Anisotropy loss through ion overdose on chlorinated sidewalls

Lecturer: Take a long, isolated, unmasked germanium fin with vertical walls on a flat germanium floor. A chlorination step has covered floor and walls with a modified layer. Argon ions now arrive from above. We want the lateral etch per wall divided by the vertical etch of the floor, for one cycle.

Student: The ions are directed downward. Why should a vertical wall be etched at all?

Lecturer: Because their sideways velocities are not zero. Here are the premises for the ions.

1. Above the surface they have number density n and mass M, and they fly straight, without collisions or fields.
2. All have the same downward speed u. The directed energy is E = Mu²/2.
3. The velocity component v perpendicular to the wall has a Maxwell distribution of temperature T:
f(v) = √(M/(2πk_BT)) exp(−Mv²/(2k_BT)).
The component along the fin has the same distribution, independently.
4. An ion acts at its first impact. Reflected ions and redeposited material are left out of the model.

Student: Then start with the floor.

Lecturer: In a time dt, a floor area A receives the ions within a height u dt above it. Their number is nAu dt, so the floor flux is

Γ_f = nu = n√(2E/M).

Student: That ignores the fin's shadow.

Lecturer: Let us compute the shadow. Consider a floor point at distance ℓ from a wall of height h. Trace an ion that moves away from the fin backward from this point. It reaches the wall plane at height ℓu/v. The fin blocks it if this height is below h, which means v > ℓu/h. The blocked fraction is therefore

∫ f(v) dv from ℓu/h to ∞ = ½ erfc[(ℓ/h)√(E/(k_BT))].

It tends to zero as ℓ/h grows. By "floor" I mean the floor in that limit, where Γ_f = nu holds.

Student: And the wall? Doesn't the fin shadow its own side?

Lecturer: Trace an ion that hits the wall backward. Its path leads upward and away from the fin, and on a flat floor with no neighbouring structure it meets nothing. So the wall receives the whole half of the distribution that moves toward it. Count v > 0 as motion toward the wall. Ions of velocity v reach it within dt from a distance v dt, hence

Γ_s = n ∫ v f(v) dv from 0 to ∞.

The integral without its prefactor follows from the antiderivative −(k_BT/M) exp(−Mv²/(2k_BT)):

∫ v exp(−Mv²/(2k_BT)) dv from 0 to ∞ = k_BT/M.

Multiplying by the prefactor gives

Γ_s = n√(M/(2πk_BT)) · k_BT/M = n√(k_BT/(2πM)).

Student: What about the velocity along the fin?

Lecturer: It shifts the point of impact along a long, uniform wall and leaves the number of impacts per area unchanged. Now divide the fluxes:

r = Γ_s/Γ_f = √(k_BT/(2πM)) · √(M/(2E)) = √(k_BT/(4πE)).

The density and the ion mass cancel.

Student: I would have guessed k_BT/E, since temperature is an energy.

Lecturer: Flux counts arrivals, and arrivals scale with velocity. A ratio of velocities is the square root of a ratio of energies. The factor 4π combines the 2π of the one-sided Maxwell flux with the 2 in u² = 2E/M.

Student: Your derivation never used E ≫ k_BT. Do we need it?

Lecturer: Not for the flux ratio, because E is the directed energy and u is sharp. The condition matters if someone quotes the mean total kinetic energy E_tot instead. The two transverse components add k_BT/2 each, so E = E_tot − k_BT. For E_tot ≫ k_BT the two energies may be interchanged in r. The condition also ensures r < 1, which is equivalent to k_BT < 4πE. We shall need r < 1 shortly.

Student: Fine, the wall gets a small flux. Then the lateral etch is r times the vertical etch, and we are done.

Lecturer: That would follow if removal were proportional to dose. In this cycle the layer runs out, so we need its kinetics. The premises for the surface are these.

5. At the start of each ion step, floor and walls carry the same complete modified layer. Its full removal recesses either surface by a thickness a.
6. No chlorine arrives during the ion step, and ions do not remove unmodified germanium.
7. Removal is first order in the remaining fraction θ, with the same cross-section σ on floor and wall. Flux is counted per unit area of the surface that is hit.

For a surface under flux Γ, premise 7 reads

dθ/dt = −σΓθ, with θ(0) = 1.

Separating variables gives ln θ = −σΓt, so θ = exp(−σΓt). The recess is a(1 − θ).

Define the dimensionless floor dose D = σΓ_f t. The wall is exposed for the same time, so its dose is σΓ_s t = rD. Therefore

vertical etch = a(1 − e^(−D)),
lateral etch per wall = a(1 − e^(−rD)),

and their ratio is

R(D) = (1 − e^(−rD))/(1 − e^(−D)).

Student: Ions graze the wall but hit the floor head-on. Why should σ be equal?

Lecturer: Equality is premise 7, not a consequence of the geometry. If the wall cross-section were qσ, the wall dose would be qrD, and qr would replace r in R. We continue with q = 1.

Student: What does R do at small dose?

Lecturer: For D → 0 the numerator tends to rD and the denominator to D, so R → r. That is your proportional case. For D → ∞ both exponentials vanish and R → 1. The wall then loses as much as the floor.

Student: Two limits don't prove that it rises in between.

Lecturer: Correct, so let us prove it. Put y = 1 − e^(−D), which rises from 0 toward 1 as D grows. Then e^(−rD) = (1 − y)^r, and

R = [1 − (1 − y)^r]/y.

The derivative of 1 − (1 − ys)^r with respect to s is ry(1 − ys)^(r−1). Integrating it from s = 0 to 1 and dividing by y gives

R = ∫ r(1 − ys)^(r−1) ds from 0 to 1.

For 0 < r < 1 the exponent r − 1 is negative. Increasing y lowers the base 1 − ys for every s > 0 and so raises the integrand. Hence R rises strictly with D, from r toward 1.

Student: But atomic layer etching is self-limiting. Shouldn't a longer ion step be harmless?

Lecturer: Self-limitation caps each recess at a. The floor approaches that cap at a dose scale of 1, the wall at a dose scale of 1/r. After the floor has nearly stopped, the wall is still catching up. Compare the recess gained per unit of floor dose:

floor: a e^(−D),
wall: ar e^(−rD).

They are equal when e^(−D) = r e^(−rD). Taking logarithms gives (1 − r)D = ln(1/r), so

D_× = ln(1/r)/(1 − r).

Beyond D_×, additional dose removes more from each wall than from the floor.

Student: Is there a dose at which the damage to the fin becomes as large as the gain in depth?

Lecturer: Yes, if r < 1/2. The fin has two walls, so its width loss equals the floor recess when R = 1/2. That condition reads

2(1 − e^(−rD)) = 1 − e^(−D).

If e^(−D) is dropped, e^(−rD) = 1/2 remains, and

D_½ ≈ ln 2/r.

We can check the dropped term by solving the full condition numerically.

Student: Then put in numbers for the germanium fin.

Lecturer: The argon ions have directed energy E = 30 eV. The transverse temperature is quoted as an energy, k_BT = 0.1 eV. The energy ratio k_BT/E is 0.00333, while the flux ratio is

r = √(k_BT/(4πE)) = 0.0163.

For the surface I use a model with assumed parameters: cross-section σ = 0.1 nm², floor flux Γ_f = 10 ions per nm² and second, and modified thickness a = 0.5 nm. Compare a short ion step of 5 s with a long one of 50 s, both durations also assumed.

Short step:
floor dose D = 5.0, wall dose rD = 0.0814
floor recess = 0.497 nm
recess per wall = 0.0391 nm
lateral-to-vertical ratio R = 0.0787

Long step:
floor dose D = 50, wall dose rD = 0.814
floor recess = 0.500 nm
recess per wall = 0.279 nm
lateral-to-vertical ratio R = 0.557

Student: Even the short step has a ratio above r.

Lecturer: As the monotonicity proof requires. The crossover dose is D_× = 4.19, so the short step already lies beyond it. Lengthening the step adds 0.00337 nm to the floor recess and 0.239 nm to the recess of each wall.

Student: And the width of the fin?

Lecturer: Both walls together cost 0.0782 nm of width in the short step and 0.557 nm in the long one. In the long step the fin loses more width than the floor gains in depth. The full condition R = 1/2 gives D_½ = 42.56, and ln 2/r gives 42.56. At the assumed flux and cross-section this dose is reached after 42.6 s.

Student: So the ion beam has not become less directional during the long step.

Lecturer: Its flux ratio r is the same throughout. The etch ratio changes because the floor exhausts its modified layer first:

R(D) = (1 − e^(−rD))/(1 − e^(−D)), with r = √(k_BT/(4πE)).

Under the stated premises, anisotropy is lost by continuing to dose the walls after the floor has almost nothing left to remove.

The floor dose D is varied in the plot, which shows the floor recess, the recess per wall and the width loss of the fin from both walls, with E = 30 eV, k_BT = 0.1 eV and a = 0.5 nm held fixed. The floor recess levels off while the walls are still being etched. Between the short and the long step, at D_½ = 42.6, the width loss overtakes the floor recess.

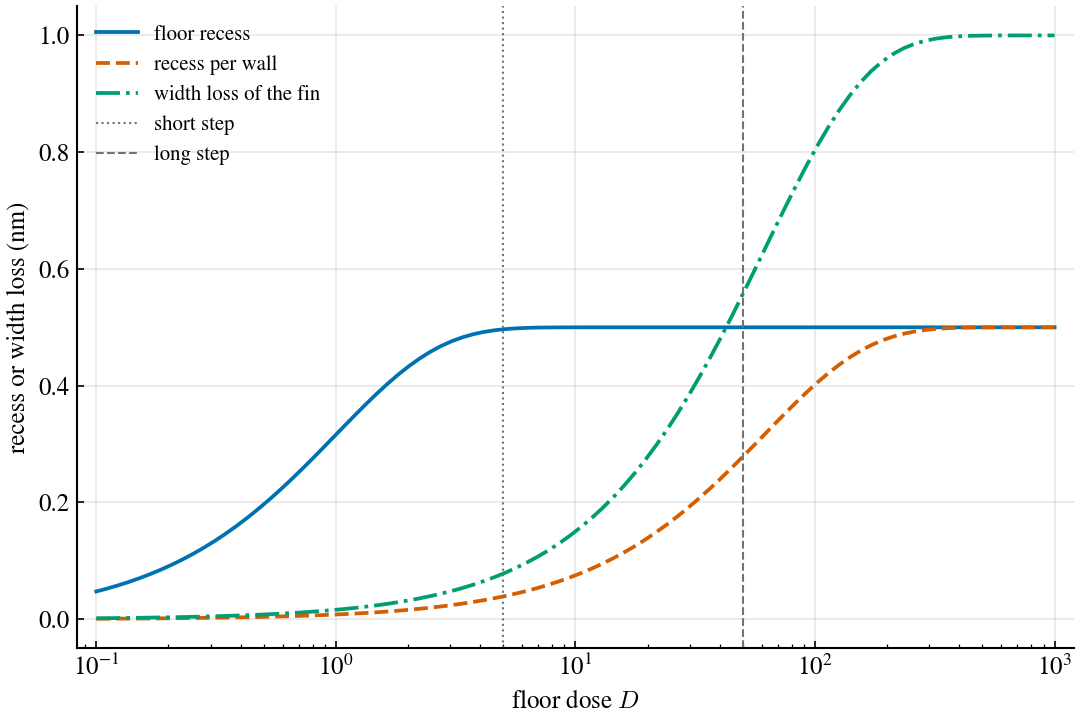

